\section*{Site and pair approximations for the poisoning transition: margin comments}

\paragraph{At the statement of the result.}
Each site of an infinite lattice has $z\ge 2$ nearest neighbours and is either active or inactive. An active site becomes inactive at rate $1$. An inactive site with $n$ active neighbours becomes active at rate $\lambda n/z$, with $\lambda>0$. The stationary density $\rho$ of active sites is
\begin{equation}
\rho_{\rm site}=1-\frac1\lambda ,\qquad
\rho_{\rm pair}=\frac{(z-1)\lambda-z}{(z-1)\lambda-1},
\label{eq:result}
\end{equation}
in the site and pair approximations, for $\lambda>1$ and for $\lambda>\lambda_c=z/(z-1)$ respectively. The comments below supply the steps.

\paragraph{At the word ``active''.}
In vacancy-assisted desorption the active site is the \emph{vacant} one. The model chain is a row of cus (coordinatively unsaturated) sites of RuO$_2$(110), so $z=2$. Three premises define it. A vacant site is filled by adsorption at rate $k_a$. An adsorbate with $n$ vacant neighbours desorbs at rate $k\,n/2$, so $k$ is its desorption rate when both neighbours are vacant. Nothing else happens: adsorbates neither hop nor react. Measuring time in units of $1/k_a$ gives the rates above with
\begin{equation}
\lambda=\frac{k}{k_a}.
\label{eq:lambda}
\end{equation}
An adsorbate without a vacant neighbour cannot leave. A fully covered chain therefore stays covered; this is the poisoned state, $\rho=0$.

\paragraph{At the equation for the density.}
Let $\sigma_i=1$ if site $i$ is active and $\sigma_i=0$ if not. The state is taken to be translation invariant, with the same statistics for every nearest-neighbour pair. Define
\begin{equation}
\rho=P(1),\qquad u=P(10),\qquad v=P(11).
\end{equation}
A site next to an active one is either active or inactive, so $v+u=\rho$. The same argument from the other end of the pair gives $P(01)=\rho-v=u$. Averaging the loss and gain rates of site $i$ over the state gives
\begin{equation}
\frac{d\rho}{dt}=-\langle\sigma_i\rangle+\frac{\lambda}{z}\sum_{j}\langle(1-\sigma_i)\sigma_j\rangle=-\rho+\lambda u ,
\label{eq:rho}
\end{equation}
because the sum has $z$ equal terms $u$. No approximation has been made, but the equation is not closed: it contains $u$.

\paragraph{At the site approximation.}
The closure treats neighbouring sites as independent, $u=\rho(1-\rho)$. Then
\begin{equation}
\frac{d\rho}{dt}=\rho\,(\lambda-1-\lambda\rho).
\end{equation}
For $\lambda\le1$ the right side is negative at every $\rho>0$, and the density falls to zero. For $\lambda>1$ it is positive below $\rho=1-1/\lambda$ and negative above, so every positive initial density tends to that value.

\paragraph{At the equation for pairs, where two terms are easily lost.}
Take neighbours $i$ and $j$. The pair $11$ is lost when either member dies, which gives the rate $2v$. It is gained from $01$ or from $10$, which gives a second factor $2$. In the configuration $0_i1_j$ the inactive site $i$ has one active neighbour \emph{for certain}, namely $j$. Its other $z-1$ neighbours $k$ contribute through the triples $1_k0_i1_j$. Let $w$ be the average of $P(1_k0_i1_j)$ over these neighbours and over the two ends of the pair. Then
\begin{equation}
\frac{dv}{dt}=-2v+\frac{2\lambda}{z}\bigl[u+(z-1)w\bigr].
\label{eq:pair}
\end{equation}
This equation is again free of approximation. The first term in the bracket is the certain neighbour.

\paragraph{At the pair approximation.}
The closure lets the state of $k$ depend on its neighbour $i$ and no longer on $j$:
\begin{equation}
P(1_k\,|\,0_i1_j)\to P(1\,|\,0)=\frac{u}{1-\rho}\equiv s,
\qquad w=us=\frac{u^2}{1-\rho}.
\label{eq:closure}
\end{equation}

\paragraph{At ``solving for the steady state''.}
Equation~\eqref{eq:rho} gives $u=\rho/\lambda$, hence $v=\rho(1-1/\lambda)$. Inserting both and the closure into the stationary form of \eqref{eq:pair},
\begin{equation}
\rho\left(1-\frac1\lambda\right)=\frac{\rho}{z}\bigl[1+(z-1)s\bigr].
\end{equation}
One solution is $\rho=0$. For $\rho>0$ the factor $\rho$ cancels, and
\begin{equation}
s=1-\frac{z}{(z-1)\lambda}=1-\frac{\lambda_c}{\lambda},\qquad \lambda_c=\frac{z}{z-1}.
\label{eq:s}
\end{equation}
By definition $s=u/(1-\rho)=\rho/[\lambda(1-\rho)]$, so $\rho/(1-\rho)=\lambda s=\lambda-\lambda_c$ and
\begin{equation}
\rho_{\rm pair}=\frac{\lambda-\lambda_c}{1+\lambda-\lambda_c}.
\label{eq:shift}
\end{equation}
Multiplying numerator and denominator by $z-1$, and using $(z-1)(1-\lambda_c)=-1$, reproduces \eqref{eq:result}. A positive density requires $s>0$, that is $\lambda>\lambda_c$.

\paragraph{At the comparison of the two formulas.}
The site result can be written $\rho_{\rm site}=(\lambda-1)/(1+\lambda-1)$. Both approximations are thus the same function $x/(1+x)$ of the distance $x$ from their own threshold. The pair curve is the site curve moved to larger $\lambda$ by $\lambda_c-1=1/(z-1)$. Since $x/(1+x)$ increases with $x$, the pair density lies below the site density at the same $\lambda$.

The site density is compared with the pair density in the figure as a function of $\lambda$ for a chain, $z=2$, with the poisoned solution $\rho=0$ drawn below each threshold. The pair curve leaves zero at $\lambda=2$ instead of $\lambda=1$. Above $\lambda=2$ the vertical gap between the curves narrows as $\lambda$ grows.

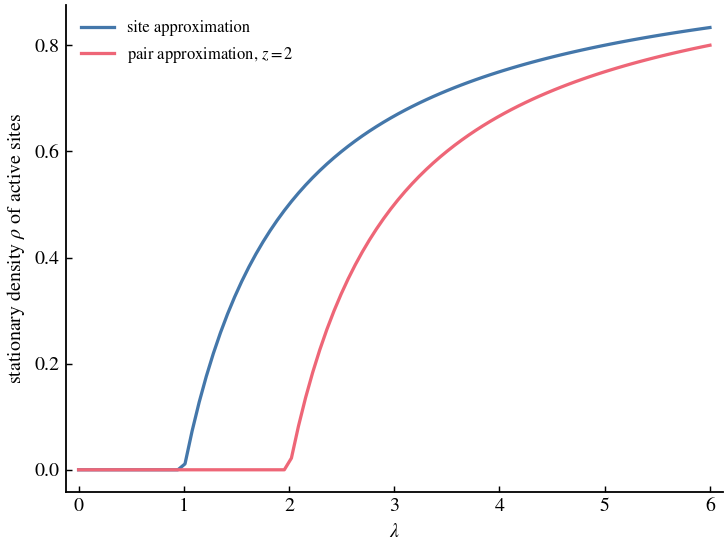

The shift comes from clustering. In the active pair solution a neighbour of an active site is active with probability $P(1|1)=v/\rho=1-1/\lambda$, whereas a neighbour of an inactive site is active with the smaller probability $1-\lambda_c/\lambda$.

\paragraph{At the word ``continuous''.}
The function $x/(1+x)$ vanishes at $x=0$ with slope $1$. In both approximations the density therefore starts from zero without a jump and grows as $\lambda$ minus the threshold, to first order.

\paragraph{At the choice between the two pair solutions.}
A stationary solution matters for the long-time state if small deviations from it decay. Subtracting \eqref{eq:pair} from \eqref{eq:rho}, with $v=\rho-u$ and the closure, gives
\begin{equation}
\frac{du}{dt}=\rho+\left(\lambda-2-\frac{2\lambda}{z}\right)u-\frac{2\lambda}{\lambda_c}\,\frac{u^2}{1-\rho}.
\label{eq:u}
\end{equation}
Let $J$ be the matrix of derivatives of the right sides of \eqref{eq:rho} and \eqref{eq:u} with respect to $(\rho,u)$:
\begin{equation}
J=\begin{pmatrix}-1&\lambda\\[2pt] 1-\dfrac{2\lambda}{\lambda_c}s^2&\ \lambda\left(1-\dfrac2z\right)-2-\dfrac{4\lambda}{\lambda_c}s\end{pmatrix}.
\end{equation}
Write $g=\lambda/\lambda_c-1$ and note that $2-2/z=2/\lambda_c$. At the poisoned solution $s=0$, so
\begin{equation}
\det J=2-\frac{2\lambda}{\lambda_c}=-2g,\qquad {\rm tr}\,J=\lambda\left(1-\frac2z\right)-3 .
\end{equation}
For $\lambda>\lambda_c$ the determinant is negative: one eigenvalue is positive and the poisoned solution is unstable. For $\lambda<\lambda_c$ the determinant is positive. The trace is negative, because $\lambda(1-2/z)=(1+g)(z-2)/(z-1)<1+g<1$. The poisoned solution is then stable.

At the active solution $s=g/(1+g)$, and
\begin{equation}
\det J=2g+2\lambda_c g^2,\qquad {\rm tr}\,J=\lambda\left(1-\frac2z\right)-3-4g<-2-3g .
\label{eq:active}
\end{equation}
For $g>0$ the determinant is positive and the trace negative, so the active solution is stable wherever it exists. The two solutions exchange stability at $\lambda_c$.

\paragraph{At the position of the true threshold.}
The pair value $\lambda_c$ bounds the unapproximated model. Equations \eqref{eq:rho} and \eqref{eq:pair} hold without closure, and their stationary forms combine to
\begin{equation}
\rho\left(1-\frac1\lambda-\frac1z\right)=\frac{\lambda(z-1)}{z}\,w\ \ge 0 ,
\label{eq:bound}
\end{equation}
since $w$ is an average of probabilities. A stationary state with $\rho>0$ thus needs $1-1/\lambda\ge1/z$, which is $\lambda\ge\lambda_c$.

Equality is impossible as well. It would require $w=0$, so every triple $101$ would have probability zero. Such triples form from $111$ when the middle site dies; stationarity then demands $P(111)=0$. Triples $111$ form from $110$ at a rate of at least $\lambda/z$, so $P(110)=0$ too. Together these give $v=P(111)+P(110)=0$. But \eqref{eq:pair} requires $v\ge\lambda u/z=\rho/z>0$, a contradiction. Every active stationary state of the model, within the stated symmetry, has $\lambda>z/(z-1)$.

\paragraph{At the numbers: a covered or a partly vacant row.}
Let the chain and an ideal gas of molecules of mass 28~amu share the temperature 500~K. Assume a site area $A=0.2$~nm$^2$, a desorption rate $k=8000$~s$^{-1}$ with both neighbours vacant, and adsorption of every molecule that strikes a vacant site. The Hertz--Knudsen law gives, at pressure $p$,
\begin{equation}
k_a=\frac{pA}{\sqrt{2\pi m k_BT}},\qquad
\lambda=\frac{k\sqrt{2\pi m k_BT}}{pA}.
\end{equation}
With $z=2$ the pair formula is $\rho_{\rm pair}=(\lambda-2)/(\lambda-1)$, with threshold $\lambda_c=2$.

At $p=0.4$~Pa, $\lambda=4.49$. The vacant fraction is 0.777 in the site approximation and 0.714 in the pair approximation.

At $p=1$~Pa, $\lambda=1.80$, which lies between the two thresholds. The site approximation still predicts a vacant fraction of 0.443. The pair approximation predicts a fully covered row, and \eqref{eq:bound} confirms that the model has no stationary state with vacancies here.

The threshold pressure is 1.80~Pa in the site approximation and 0.898~Pa, half as large, in the pair approximation. By the bound, a stationary state of this model chain with vacancies requires a pressure below the second value.